# Response of the 2s–2p₁/₂ splitting in Pb⁸¹⁺ to its nucleus

## Question

One electron obeys the Dirac equation in the static field of an infinitely heavy nucleus, $Z=$ 82. The charge fills a uniform sphere of assumed radius $R=$ 7 × 10⁻¹⁵ m. For a point charge, 2s and 2p₁/₂ coincide; let $\delta=E_{2s}-E_{2p_{1/2}}$ be the splitting due to nuclear size.

Starting from this reference each time, how does $\delta$ respond if

- (a) $R$ grows by 1 %;
- (b) all the charge moves to the surface, at fixed $R$;
- (c) $Z$ drops to 81 (Tl⁸⁰⁺), at fixed $R$?

## Result needed

**Conventions.** Lengths are in $\lambda_C=\hbar/(mc)$ and energies in $mc^2$, unless units are shown. $\varepsilon$ includes the rest energy.

$$\zeta=Z\alpha,\quad \gamma=\sqrt{1-\zeta^2},\quad N=\sqrt{2+2\gamma}$$

$$G'=-\tfrac{\kappa}{r}G+(\varepsilon+1-V)F,\qquad F'=\tfrac{\kappa}{r}F-(\varepsilon-1-V)G$$

Here $\kappa=-1$ for 2s, $\kappa=+1$ for 2p₁/₂, and $\int(G^2+F^2)\,dr=1$. Premise: $R\ll\zeta$; the leading order in $R$ is kept at fixed $\zeta$.

**Matching.** Just outside the nucleus, $V=-\zeta/r$ dominates:

$$G=Ar^{\gamma}+Br^{-\gamma},\qquad \zeta F=(\kappa+\gamma)Ar^{\gamma}+(\kappa-\gamma)Br^{-\gamma}$$

With the interior ratio $\rho_\kappa=F(R)/G(R)$,

$$\frac BA=-R^{2\gamma}M_\kappa,\qquad M_\kappa=\frac{\zeta\rho_\kappa-\kappa-\gamma}{\zeta\rho_\kappa-\kappa+\gamma}$$

**Shift.** Let $G_0,F_0$ be the point-charge solution. For $r>R$ the radial equations give

$$(G_0F-F_0G)'=-\Delta\varepsilon\,(G_0G+F_0F)$$

Integration from $R$ to $\infty$ gives, to leading order,

$$\Delta\varepsilon=-\frac{2\gamma AB}{\zeta}=\frac{2\gamma A^2}{\zeta}R^{2\gamma}M_\kappa$$

**Amplitudes.** Both point-charge states have $\varepsilon_0=N/2$. With $s=2\zeta r/N$ and $u=1-s/(2\gamma+1)$,

$$G_0\propto\sqrt{1+\varepsilon_0}\,s^\gamma e^{-s/2}[(N-\kappa)u-1]$$

$$F_0\propto-\sqrt{1-\varepsilon_0}\,s^\gamma e^{-s/2}[(N-\kappa)u+1]$$

with a common constant. Normalisation yields

$$A_s^2=\frac{\zeta(2\gamma+1)(N+2)}{4(N+1)\Gamma(2\gamma+1)}\left(\frac{2\zeta}{N}\right)^{2\gamma},\qquad \frac{A_p^2}{A_s^2}=\frac{(2-N)^2(N+1)}{N^2(N-1)}$$

**Interior.** Inside, $\varepsilon\pm1$ drops out beside $V$. The equations then map $\kappa=-1$ to $\kappa=+1$ under $(G,F)\to(-F,G)$, so $\rho_p=-1/\rho_s$ and $M_p/M_s=(1+\gamma)/(1-\gamma)$. Hence

$$\frac{\Delta\varepsilon_p}{\Delta\varepsilon_s}=\frac{(2-N)(N+1)}{(2+N)(N-1)}$$

This ratio tends to $3\zeta^2/16$ as $\zeta\to0$. Subtracting the shifts, with $N^2-1=2\gamma+1$, and restoring units:

$$\boxed{\delta=mc^2\,\frac{2\gamma^2}{\Gamma(2\gamma+1)}\,M_s\,b^{2\gamma},\qquad b=\frac{2\zeta R}{N\lambda_C}}$$

$$M_s=\frac{1+t-\gamma}{1+t+\gamma},\qquad t=\zeta\rho_s$$

**Charge shape.** Put $x=r/R$ and $V=-v(x)/R$, with $R$ again in units of $\lambda_C$. For 2s, $\rho(x)=F/G$ obeys

$$\rho'=-\frac{2\rho}{x}-v(1+\rho^2),\qquad \rho(0)=0,\qquad \rho_s=\rho(1)$$

- Uniform sphere: $v=\zeta(3-x^2)/2$, solved by power series for $G$ and $F$. For small $\zeta$, $t\to-2\zeta^2/5$ and $M_s\to\zeta^2/20$.
- Surface charge: $v=\zeta$, so $t=\zeta\cot\zeta-1$. For small $\zeta$, $M_s\to\zeta^2/12$.

## Prediction by reasoning

**(a) Up.** $R$ enters through $b^{2\gamma}$ alone. To first order, $\Delta\delta/\delta=2\gamma\,\Delta R/R$, with $2\gamma=$ 1.60. The predicted change is +1.60 %.

**(b) Up.** Surface charge gives the smaller $v$ everywhere inside, so $\rho_s$ is less negative. $M_s$ increases with $t$, hence $\delta$ rises. The small-$\zeta$ forms give the ratio $(1/12)/(1/20)=5/3$, an estimated change of +66.7 %.

**(c) Down.** At small $\zeta$, $\delta\propto\zeta^4$: two powers come from $M_s$ and two from $b^2$. The exponent $2\gamma$ also depends on $\zeta$. Since $d\gamma/d\ln\zeta=-\zeta^2/\gamma$ and $b<1$, this adds a positive term:

$$\frac{d\ln\delta}{d\ln\zeta}\approx4+\frac{2\zeta^2}{\gamma}\ln\frac1b$$

The estimate keeps the small-$\zeta$ value 4 for the other factors. It gives a logarithmic slope of 8.00 and a change of −9.75 %.

## Calculation

For the reference, $\zeta=$ 0.598, $\gamma=$ 0.801, $b=$ 0.0114 and $M_s=$ 0.0301. The boxed result gives $\delta=$ 10.7 eV, with 2s above 2p₁/₂.

| Change | Predicted change of δ (%) | Calculated change of δ (%) | New δ (eV) |
|---|---:|---:|---:|
| (a) larger radius | +1.60 | +1.61 | 10.8 |
| (b) surface charge | +66.7 | +51.2 | 16.1 |
| (c) lower Z | −9.75 | −9.90 | 9.61 |

All three signs agree with the reasoning. In (b) the full $M_s$ gives a smaller rise than its small-$\zeta$ form. These values belong to the model with the assumed radius.

$Z$ is varied in the plot of change (b), the percentage rise of $\delta$ when the charge moves from the uniform sphere to the surface, with $R$ fixed at 7 × 10⁻¹⁵ m. The rise from the full $M_s$ falls further below the constant small-$\zeta$ estimate of 66.7 % as $Z$ grows, and at Pb it is 51.2 %.

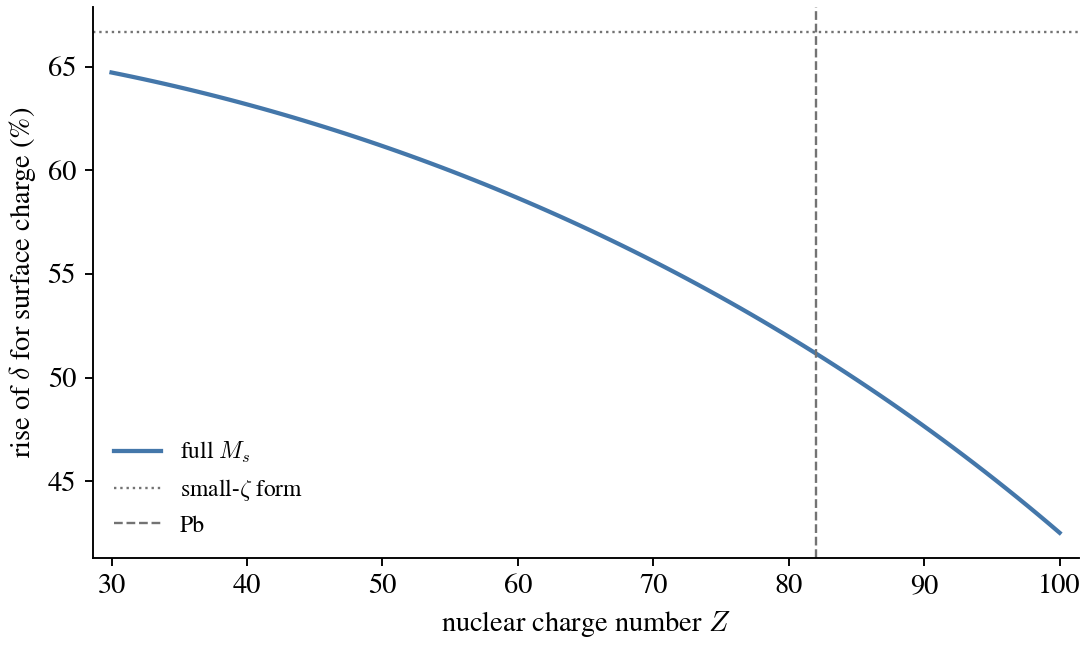

